# Effective gap through the resist: comments in the margin

**On the symbols.** A mask with a straight opaque edge at $x=0$ is lit at normal incidence by a plane wave of vacuum wavelength $\lambda$, with $k=2\pi/\lambda$. Below it lie an air gap $g$ and a resist of thickness $t$ and real index $n$. The field is scalar, with time factor $e^{-i\omega t'}$. The mask is thin: the field just behind it is 1 for $x>0$ and 0 for $x<0$. Nothing is reflected at the resist top or bottom, and all plane-wave components enter the resist with the same transmission factor. Angles to the normal are small (paraxial limit). The blur $W$ is defined as the length in which the edge profile is scaled; in an air gap $g$ it is $W=\sqrt{\lambda g}$.

**On the numbers.** The wavelength is 248 nm, the resist thickness 500 nm and the gap 2000 nm. The index is an assumed 1.7. Hard contact means the same resist with $g=0$.

## Wrong attempt: the blur in hard contact is set to zero

*The following three lines lead to a wrong answer.*

1. Behind the edge the light spreads in the air gap. On a plane at distance $g$ in air the blur is $\sqrt{\lambda g}$.
2. The spreading ends at the resist surface, and the resist carries the pattern straight down. At the resist bottom the blur is therefore still $W_{\text{wrong}}=\sqrt{\lambda g}$.
3. With the gap of 2000 nm this gives 704 nm. In hard contact $g=0$, so $W_{\text{wrong}}=0$: the resist bottom receives a perfectly sharp shadow, whatever the resist thickness.

## The symptom

**On "whatever the resist thickness".** Let $n\to1$ in hard contact. The resist is then optically the same as air, and its bottom is a plane at distance $t$ in air behind the mask. Line 1 gives this plane a blur $\sqrt{\lambda t}$, which is 352 nm here. Line 3 gives it zero. One arrangement has received two different answers.

## The faulty line

**On line 2.** Line 1 concerns a plane in air and stands. Line 3 inserts $g=0$ correctly into what it is given. The fault is in line 2: a component that travels at an angle in air also travels at an angle in the resist. Refraction reduces the angle without making it zero, so the component keeps moving sideways on its way down.

## The mended derivation

**On splitting the field.** Write the field behind the mask as a sum of plane waves,

$$u_0(x)=\int_{-\infty}^{\infty}\frac{dq}{2\pi}\,A(q)\,e^{iqx}.$$

The layers are uniform in $x$, so each component keeps its transverse wavenumber $q$ across the interface. Its vertical wavenumber is $\sqrt{k^2-q^2}$ in air and $\sqrt{n^2k^2-q^2}$ in the resist.

**On the paraxial step.** To second order in $q$,

$$\sqrt{k^2-q^2}\approx k-\frac{q^2}{2k},\qquad \sqrt{n^2k^2-q^2}\approx nk-\frac{q^2}{2nk}.$$

The phase collected from the mask to the resist bottom is the sum over both layers:

$$\phi(q)=k(g+nt)-\frac{q^2}{2k}\left(g+\frac{t}{n}\right).$$

**On why $t$ is divided by $n$ when the optical path is $nt$.** The optical path $g+nt$ enters through the phase $k(g+nt)$, which is common to all components and drops out of the intensity. The spreading comes from the phase differences between components, and these contain

$$G=g+\frac{t}{n}.$$

An air gap $G$ has the same $q^2$ term. The intensity at the resist bottom is therefore that behind an air gap $G$, up to a constant factor from transmission.

**On the sideways shift.** The resist contributes $-q^2t/(2nk)$ to the phase. The negative of its derivative with respect to $q$ is $tq/(nk)$. This is the distance a ray moves sideways over a depth $t$ at the refracted angle $q/(nk)$, which line 2 had set to zero.

**On the step from phase to width.** Carrying out the integral over $q$ gives, apart from the common phase and the transmission factor,

$$u(x)=\frac{1}{\sqrt{i\lambda G}}\int_{-\infty}^{\infty}u_0(x')\,e^{i\pi(x-x')^2/(\lambda G)}\,dx'.$$

For the edge, substitute $v=(x'-x)\sqrt{2/(\lambda G)}$:

$$u(x)=\frac{1}{\sqrt{2i}}\int_{-\sqrt2\,x/W}^{\infty}e^{i\pi v^2/2}\,dv,\qquad W=\sqrt{\lambda G}=\sqrt{\lambda\left(g+\frac{t}{n}\right)}.$$

Gap, thickness, index and wavelength enter the profile through $W$ alone. At $x=0$ the integral equals $(1+i)/2$, so the intensity there is $1/4$ of that in the open area far from the edge. At $x=-W$, inside the geometric shadow, it is 2.3 % of the open-area value.

**On which wavelength to use.** In hard contact the result reads

$$W_{\text{contact}}=\sqrt{\frac{\lambda t}{n}}.$$

It can be read as the vacuum wavelength with the reduced thickness $t/n$, or as the wavelength $\lambda/n$ in the resist with the full thickness $t$. Reducing both would count the index twice.

**On where zero blur does belong.** At depth $z$ below the resist top the same derivation holds with $t$ replaced by $z$. In hard contact the blur is $\sqrt{\lambda z/n}$: zero at the top surface and growing with the square root of the depth. The wrong attempt assigned the value at the top to the bottom.

## The size of the error

| Quantity at the resist bottom | Gap of 2000 nm | Hard contact |
|---|---:|---:|
| Effective gap $G$ | 2290 nm | 294 nm |
| Wrong blur $\sqrt{\lambda g}$ | 704 nm | 0 |
| Mended blur $\sqrt{\lambda G}$ | 754 nm | 270 nm |
| Missing blur | 50.0 nm | 270 nm |

**On the two columns.** With the gap in place, the slip loses 6.6 % of the mended blur. In hard contact it loses all of it. These values belong to the model with the assumed index.

What happens to the two blurs as the gap closes? They are plotted against $g$ on logarithmic axes, with the wavelength held at 248 nm, the resist thickness at 500 nm and the index at 1.7. The mended blur levels off towards its hard-contact value of 270 nm, while the wrong one keeps falling along a straight line.

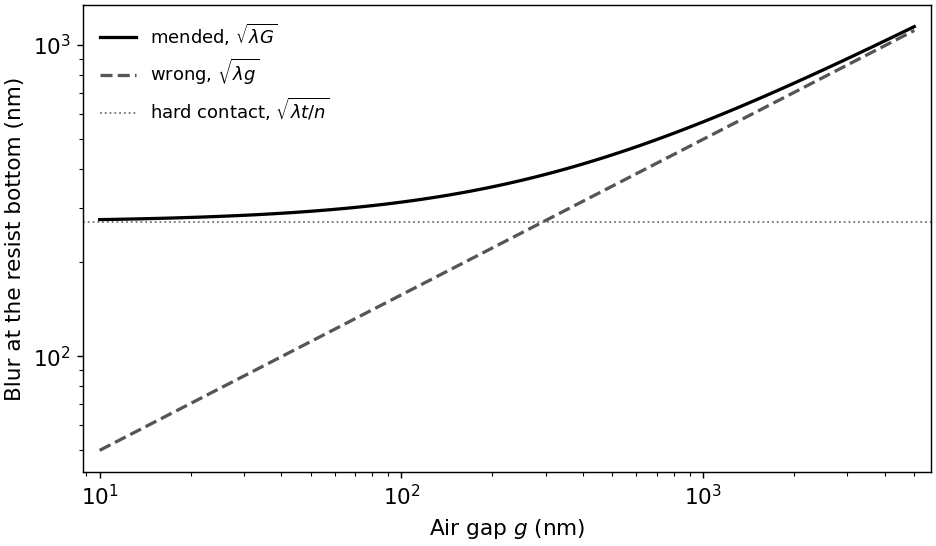

**On what closing the gap gains.** The blur falls by the factor

$$\frac{W}{W_{\text{contact}}}=\sqrt{1+\frac{ng}{t}},$$

which is 2.79 here; the wrong attempt promised a fall to zero. Once the gap is closed, a smaller blur at the same wavelength and index requires a thinner resist: halving $W_{\text{contact}}$ takes a quarter of the thickness.

**On the paraxial premise in these numbers.** The next term of the expansion adds the phase

$$-\frac{q^4}{8k^3}\left(g+\frac{t}{n^3}\right).$$

At $q=2\pi/W$ the retained $q^2$ term has magnitude $\pi$. The ratio of the next term to it is

$$\frac{\lambda\,(g+t/n^3)}{4G^2},$$

which is 2.5 % with the gap and 7.3 % in hard contact. The ratio grows with $q$ as $q^2$, and a sharp edge contains components beyond $2\pi/W$. The tabulated blurs are therefore values of the paraxial model, in which these higher terms are dropped.